# The vacancy formation energy in pair models

A vacancy is an empty site of a crystal. Its formation energy $E_v$ is the energy of a crystal with one empty site minus the energy of the perfect crystal, both having the same number of particles and the same total volume. The problems below express $E_v$ through the pair potential and then evaluate it for a model of solid C$_{60}$. At each **Predict**, write down an answer before you read on.

The premises are these.

1. The particles, atoms or rigid molecules, are identical, classical and at rest. The energy is zero when they are far apart.
2. In a *pure pair model* the whole energy is $E=\frac12\sum_{i\ne j}\phi(r_{ij})$, where $r_{ij}$ is the distance between particles $i$ and $j$. The function $\phi$ is smooth, does not depend on density and vanishes beyond a finite range. A prime denotes a derivative, so $\phi'>0$ means attraction.
3. The perfect crystal is a mechanically stable Bravais lattice with volume $v$ per site. All its sites are equivalent, and each is a centre of inversion.
4. The crystal fills a periodic cell that is wider in every direction than twice the range of $\phi$. Unless a particle number $N$ is stated, $E_v$ means the limit $N\to\infty$ at fixed $v$.

A vacancy is *unrelaxed* when all particles sit on lattice sites, and $E_v$ without a superscript refers to this case. Three sums will be needed. Each runs over the lattice vectors $\mathbf R\neq0$, with $R=|\mathbf R|$:

$$S_0=\sum_{\mathbf R}\phi(R),\qquad S_1=\sum_{\mathbf R}R\,\phi'(R),\qquad S_2=\sum_{\mathbf R}R^2\phi''(R).$$

## Problem 1. The perfect crystal

Find the energy of $N$ particles on $N$ sites, and the cohesive energy $E_{\rm coh}$, defined as the work per particle needed to take the crystal apart from its given volume.

**Solution.** One particle interacts with all the others with total energy $S_0$.

> **Predict.** Is the energy of the crystal $NS_0$?

Adding $S_0$ over all particles counts every pair twice, once from each end. The energy is therefore $Ne$, with

$$e(v)=\tfrac12S_0,\qquad E_{\rm coh}=-e=-\tfrac12S_0. \tag{1}$$

A bound crystal has $S_0<0$ and $E_{\rm coh}>0$. By premise 4 no particle interacts with two periodic images of another, so the shape of the cell does not enter. The energy is fixed by the number of sites and the lattice spacing.

## Problem 2. Pressure and the virial

Express the pressure $P=-de/dv$, positive in compression, and the bulk modulus $B=-v\,dP/dv$ through the lattice sums.

**Solution.** Scale every lattice vector by a factor $\lambda$. The volume per site is multiplied by $\lambda^3$, so each distance obeys $v\,dR/dv=R/3$. The chain rule gives

$$v\frac{dS_0}{dv}=\frac{S_1}{3},\qquad v\frac{dS_1}{dv}=\frac{S_1+S_2}{3}.$$

The first relation yields the pressure, and the second then yields its derivative:

$$Pv=-\frac{S_1}{6},\qquad Bv=\frac{S_2-2S_1}{18}. \tag{2}$$

The sum $S_1$ is called the virial sum. In a pure pair model it vanishes at zero pressure.

> **Predict.** At zero pressure, do the nearest neighbours sit at the minimum of $\phi$?

The condition $S_1=0$ constrains a sum over all shells of neighbours. If the range of $\phi$ covers a single shell, at distance $d$, the condition does give $\phi'(d)=0$. If further shells lie within the range and attract, their terms in $S_1$ are positive, and the first shell must cancel them with $\phi'(d)<0$. The nearest neighbours are then pressed into the repulsive side of the potential.

## Problem 3. An empty site at fixed lattice spacing

A perfect cell has $M$ sites. Find the work needed to remove one particle to infinity with the others held in place. Then find the energy of $N$ particles on $N+1$ sites, and compare it with the perfect crystal of $N$ particles at the same spacing.

**Solution.** The removal deletes every pair to which that particle belonged and leaves all other pairs unchanged. The deleted energy is $S_0$, with no factor of one half, because each of these pairs is counted once. The work is $-S_0=2E_{\rm coh}$, and the energy left in the cell is

$$\tfrac12MS_0-S_0=\tfrac12(M-2)S_0.$$

> **Predict.** Is $2E_{\rm coh}$ the formation energy?

It is not, because the two states compared contain different numbers of bound particles. To keep $N$ particles in the crystal, take $M=N+1$. The energy of the defective cell is then

$$E_{\rm def}=\tfrac12(N-1)S_0=(N-1)\,e. \tag{3}$$

Subtracting $Ne$ leaves $-e=E_{\rm coh}$. In words, taking the particle out costs $2E_{\rm coh}$, and putting it back on a new lattice site returns $E_{\rm coh}$.

The particle numbers now agree, but the volumes do not: the defective cell occupies $(N+1)v$ and the perfect one $Nv$.

## Problem 4. Restoring the volume

Compress the defective cell uniformly to the volume $V=Nv$, and find $E_v$ as $N\to\infty$.

**Solution.** There are $N+1$ sites in the volume $Nv$, so every distance is multiplied by

$$\lambda=\left(\frac{N}{N+1}\right)^{1/3}=1-\frac{1}{3N}+O(N^{-2}).$$

> **Predict.** The strain tends to zero as $N$ grows. Does its contribution to $E_v$ tend to zero too?

Each pair energy changes by an amount of order $1/N$, but the number of pairs is proportional to $N$, so a finite contribution can remain. Expand each term as $\phi(\lambda R)=\phi(R)+(\lambda-1)R\phi'(R)+\dots$ and insert the sum into (3):

$$E_{\rm def}=\frac{N-1}{2}\left[S_0-\frac{S_1}{3N}+O(N^{-2})\right]=\frac N2S_0-\frac12S_0-\frac16S_1+O(N^{-1}).$$

The first term is the energy of the perfect crystal. Subtracting it and taking the limit gives the unrelaxed formation energy at fixed particle number and total volume:

$$\boxed{E_v=-\frac12\sum_{\mathbf R}\phi(R)-\frac16\sum_{\mathbf R}R\,\phi'(R)} \tag{4}$$

Both sums are taken in the perfect crystal. Call the first contribution the *bond term* and the second the *virial term*. The bond term is the result of Problem 3, and the virial term is the work of squeezing one extra site into the original volume.

## Problem 5. Zero pressure, and a cell of finite size

Write (4) in terms of $E_{\rm coh}$ and $P$, and specialise it to zero pressure. Then find the leading correction for finite $N$.

**Solution.** By (1) and (2), the bond term is $E_{\rm coh}$ and the virial term is $Pv$:

$$E_v=E_{\rm coh}+Pv,\qquad\text{so that}\qquad E_v=E_{\rm coh}\quad\text{at }P=0. \tag{5}$$

> **Predict.** Can the ratio $E_v/E_{\rm coh}$ at zero pressure be tuned by making $\phi$ deeper, steeper or longer in range?

No property of $\phi$ beyond premise 2 entered the derivation. The ratio therefore equals 1 for every potential that satisfies the premises.

For finite $N$, the volume per site in the defective cell is $v-v/(N+1)$. Equation (3) gives

$$E_v(N)=-e(v)+(N-1)\left[e\!\left(v-\frac{v}{N+1}\right)-e(v)\right].$$

Since $de/dv=-P$ and $d^2e/dv^2=B/v$, the bracket equals $Pv/(N+1)+Bv/[2(N+1)^2]+O(N^{-3})$. With $(N-1)/(N+1)=1-2/N+O(N^{-2})$,

$$E_v(N)=E_{\rm coh}+Pv+\frac{Bv/2-2Pv}{N}+O(N^{-2}). \tag{6}$$

At zero pressure the leading correction is $Bv/(2N)$, the elastic energy stored by the compression.

## Problem 6. Which result needs a pure pair model?

For this problem alone, add to the pair energy a term $Nu(V/N)$. It depends on the mean volume per particle, not on the arrangement, and $u\to0$ at infinite dilution. Keep $\phi$ independent of density. Decide which of (4) and (5) survives.

**Solution.**

> **Predict.** How much does the new term differ between the perfect and the defective crystal?

Both have the same $N$ and $V$, so the term cancels and (4) holds unchanged. The cohesive energy and the pressure do change:

$$E_{\rm coh}=-\tfrac12S_0-u,\qquad Pv=-\tfrac16S_1-v\,u'.$$

Solving these for the two sums and inserting them into (4) gives

$$E_v=E_{\rm coh}+Pv+u+v\,u'. \tag{7}$$

At zero pressure the virial sum now balances $u'$ and need not vanish. Take as an example $u=-Av^{-\eta}$ with $A>0$ and $0<\eta<1$. Then $u+vu'=-(1-\eta)|u|$, and at $P=0$

$$\frac{E_v}{E_{\rm coh}}=1-(1-\eta)\frac{|u|}{E_{\rm coh}}.$$

If $\eta=1/3$ and the volume term supplies $3/4$ of the cohesion, the ratio is $1/2$. Thus (4) survives the added term, while (5) rests on the pair sum being the whole energy.

## Problem 7. Letting the neighbours move

Return to the pure pair model at zero pressure. Define $E_v^{\rm rel}$ by minimising the energy of the defective cell over displacements of the particles about their sites, at fixed volume. Find the forces that drive this relaxation, and compare $E_v^{\rm rel}$ with $E_{\rm coh}$.

**Solution.** Put the vacancy at the origin. In the perfect crystal the net force on each particle is zero by inversion symmetry. One contribution to the force on the particle at $\mathbf R$ came from the particle at the origin, and it was $-\phi'(R)\hat{\mathbf R}$, where $\hat{\mathbf R}=\mathbf R/R$.

> **Predict.** What force remains when that contribution is taken away?

The remaining contributions add up to its negative:

$$\mathbf F(\mathbf R)=\phi'(R)\,\hat{\mathbf R}. \tag{8}$$

The compression of Problem 4 changes this by an amount of order $1/N$, which vanishes in the limit. A neighbour that was repelled by the missing particle is pushed towards the vacancy, and one that was attracted is pulled away from it.

The unrelaxed arrangement is one of the arrangements over which the minimum is taken, so the minimum cannot lie above it:

$$E_v^{\rm rel}\le E_v=E_{\rm coh}\qquad(P=0). \tag{9}$$

If any of the forces (8) is nonzero, a small displacement along it lowers the energy in first order, and the inequality is strict. By the same minimum argument, any trial displacement gives an upper bound on $E_v^{\rm rel}$.

## Problem 8. A pair potential for C$_{60}$

Model each molecule as a rigid sphere of diameter $D=2b$, with its 60 carbon atoms spread uniformly over the surface. Let two atoms on different molecules, a distance $t$ apart, interact with energy $C_{12}/t^{12}-C_6/t^6$. Find the interaction of two molecules whose centres are a distance $r>D$ apart.

**Solution.** First average $t^{-m}$ over one sphere, seen from a point at distance $x>b$ from its centre. The law of cosines, $t^2=x^2+b^2-2xb\cos\theta$, turns the surface weight $\frac12\sin\theta\,d\theta$ into $t\,dt/(2xb)$. For $m>3$,

$$f_m(x)=\frac{1}{2xb}\int_{x-b}^{x+b}t^{1-m}\,dt=\frac{(x-b)^{2-m}-(x+b)^{2-m}}{2xb\,(m-2)}.$$

> **Predict.** Does the average over the second sphere need a new geometric argument?

It does not. The function $f_m$ depends on the distance $x$ from the first centre, so the same change of variable applies, now with weight $x\,dx/(2rb)$:

$$g_m(r)=\frac{1}{2rb}\int_{r-b}^{r+b}x f_m(x)\,dx=\frac{(r-D)^{3-m}-2r^{3-m}+(r+D)^{3-m}}{(m-2)(m-3)\,D^2\,r}.$$

With $n_C$ atoms on each sphere there are $n_C^2$ pairs of atoms, so

$$\phi(r)=n_C^2\left[C_{12}\,g_{12}(r)-C_6\,g_6(r)\right]. \tag{10}$$

The internal energy of a rigid molecule is a constant and cancels from every energy difference. The model is therefore a pure pair model whose particles are whole molecules. A vacancy is a missing molecule, and $E_{\rm coh}$ is the work per molecule needed to separate the solid into intact molecules.

## Problem 9. The vacancy in the fcc C$_{60}$ model

Place the spheres on a face-centred cubic (fcc) lattice. Take the assumed model parameters $D$ = 7 Å, $C_6$ = 20 eV Å$^6$ and $C_{12}$ = 35000 eV Å$^{12}$. Assume also that $\phi$ follows (10) through the fourth shell of neighbours and goes smoothly to zero before the fifth, in an interval that none of the distances used below enters. All numbers that follow belong to this model.

Find $E_v$ (a) at zero pressure, (b) for $N$ = 1000 molecules at the same density, and (c) for $N\to\infty$ with the lattice spacing reduced by 1 %.

**Solution.** With cube edge $a$, the fcc sites are $(a/2)(i,j,l)$, where the integers $i,j,l$ have an even sum. The nearest-neighbour distance is $d=a/\sqrt2$, and $v=d^3/\sqrt2$. The first four shells consist of the vectors of type $(1,1,0)$, $(2,0,0)$, $(2,1,1)$ and $(2,2,0)$. Their radii are $R_n=d\sqrt n$, and counting permutations and signs gives $z_n=12,6,24,12$ sites.

(a) Solve $S_1=\sum_n z_nR_n\phi'(R_n)=0$ for $d$ numerically. The root is $d$ = 9.944 Å, which gives $v$ = 695 Å$^3$. The minimum of $\phi$ lies slightly farther out, at 9.958 Å, as Problem 2 requires when the outer shells attract. The shells contribute to (4) as follows.

| Shell $n$ | $z_n$ | $R_n$ (Å) | $-\frac12z_n\phi$ (eV) | $-\frac16z_nR_n\phi'$ (eV) |
|---|---|---|---|---|
| 1 | 12 | 9.94 | 1.723 | 0.294 |
| 2 | 6 | 14.06 | 0.058 | -0.149 |
| 3 | 24 | 17.22 | 0.052 | -0.123 |
| 4 | 12 | 19.89 | 0.010 | -0.022 |
| Sum | 54 | | 1.843 | 0 |

The first shell's share of the virial term cancels that of the other three, leaving $E_v=E_{\rm coh}$ = 1.84 eV.

(b) Equation (2) gives $B$ = 17.0 GPa, or $Bv$ = 73.7 eV. The correction $Bv/(2N)$ in (6) is 36.9 meV. Evaluating (3) at the compressed spacing, without expansion, gives an excess over $E_{\rm coh}$ of 37.0 meV.

(c) The perfect crystal is now under pressure.

> **Predict.** Which term of (4) responds more strongly to the compression?

The bond term is stationary at zero pressure, so it changes in second order in the strain, whereas the virial term changes in first order. The sums at the reduced spacing give $P$ = 0.680 GPa, a bond term of 1.80 eV and a virial term of 2.86 eV. Their total is $E_v$ = 4.67 eV, more than twice the value at zero pressure.

The split of $E_v$ into the two terms of (4) can be repeated at any spacing, and the plot shows both terms and their total against the reduction of the spacing from its zero-pressure value, for $N\to\infty$ and the same $\phi$. The bond term stays close to 1.84 eV, so nearly all the variation of $E_v$ comes from the virial term $Pv$. The formation energy equals $E_{\rm coh}$ only at $P=0$, lying above it in compression and below it in tension.

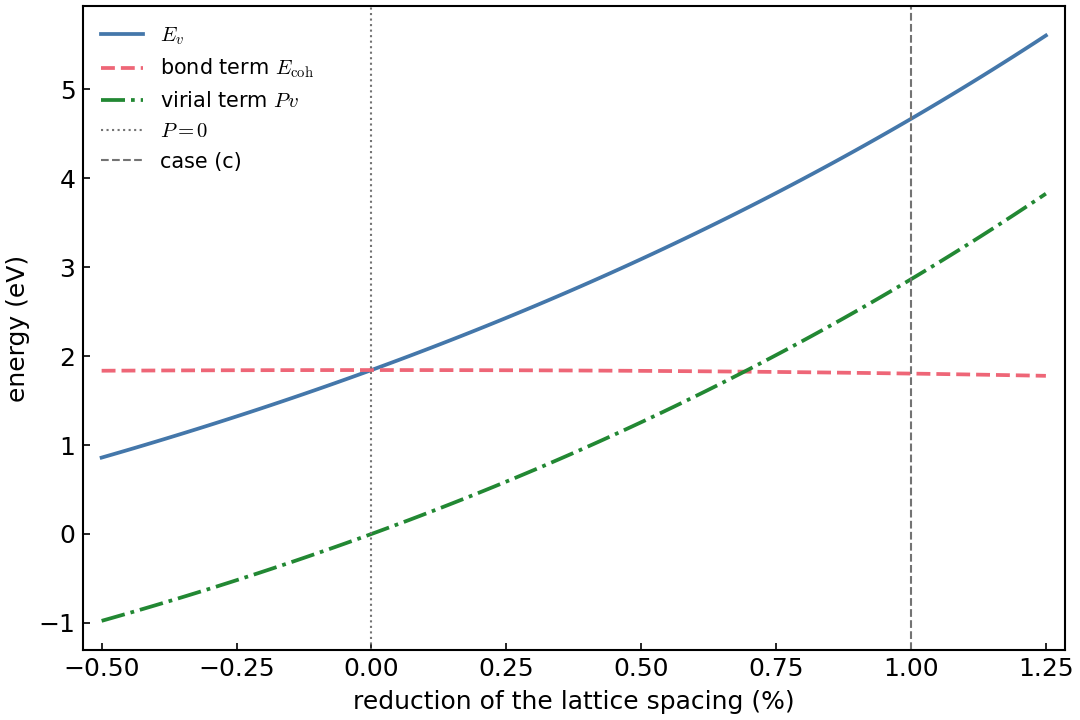

## Problem 10. Relaxation in the fcc C$_{60}$ model

At zero pressure, move the 12 nearest neighbours of the vacancy radially by $\delta$, positive outward, and hold all other molecules fixed. Find the best $\delta$ to second order in the energy, and use it to bound $E_v^{\rm rel}$.

**Solution.**

> **Predict.** Do the neighbours move inward or outward?

The slope $\phi'(d)$ = −0.0148 eV/Å is negative, so by (8) they move inward. The first-order energy change is $-12\phi'(d)\,\delta$.

For the second order, take a pair of length $R$ along the unit vector $\mathbf e$, with relative displacement $\boldsymbol\Delta$. Expanding its length gives the quadratic energy

$$\tfrac12\phi''(\mathbf e\cdot\boldsymbol\Delta)^2+\frac{\phi'}{2R}\left[\Delta^2-(\mathbf e\cdot\boldsymbol\Delta)^2\right].$$

When a single molecule of the perfect crystal moves, cubic symmetry makes $(\mathbf e\cdot\boldsymbol\Delta)^2$ average to $\delta^2/3$ over each shell. Its stiffness is thus $k_0=\frac13\sum_nz_n(\phi_n''+2\phi_n'/R_n)$, where the subscript means evaluation at $R_n$. Next to the vacancy one radial bond is missing, which leaves $k_0-\phi_1''$.

Pairs in which both molecules move add cross terms. Each moving molecule has $m_n=4,2,4,1$ moving partners at the distances $R_1,\dots,R_4$. For such a pair the two radial unit vectors have scalar product $1-n/2$, and their projections on $\mathbf e$ have product $-n/4$. The cross term is therefore $\delta^2[(n/4)\phi_n''-(1-n/4)\phi_n'/R_n]$, and there are $6m_n$ such pairs. Adding everything gives

$$\Delta E=-12\phi_1'\,\delta+6k\,\delta^2,$$

$$k=4\phi_1''+3\phi_2''+11\phi_3''+5\phi_4''+5\frac{\phi_1'}{R_1}+3\frac{\phi_2'}{R_2}+15\frac{\phi_3'}{R_3}+8\frac{\phi_4'}{R_4}.$$

The model has $k$ = 4.49 eV/Å$^2$, which is positive, so the minimum lies at

$$\delta=\frac{\phi_1'}{k},\qquad \Delta E=-\frac{6\,\phi_1'^2}{k}.$$

The neighbours move inward by 0.0033 Å, and the energy falls by 0.29 meV. Summing the pair energies at this displacement without expansion gives a fall of 0.29 meV.

At zero pressure the fcc C$_{60}$ model thus has an unrelaxed vacancy formation energy equal to its cohesive energy, 1.84 eV. Relaxation lowers it strictly, and the trial displacement of the first shell bounds the ratio $E_v^{\rm rel}/E_{\rm coh}$ from above by 0.99984.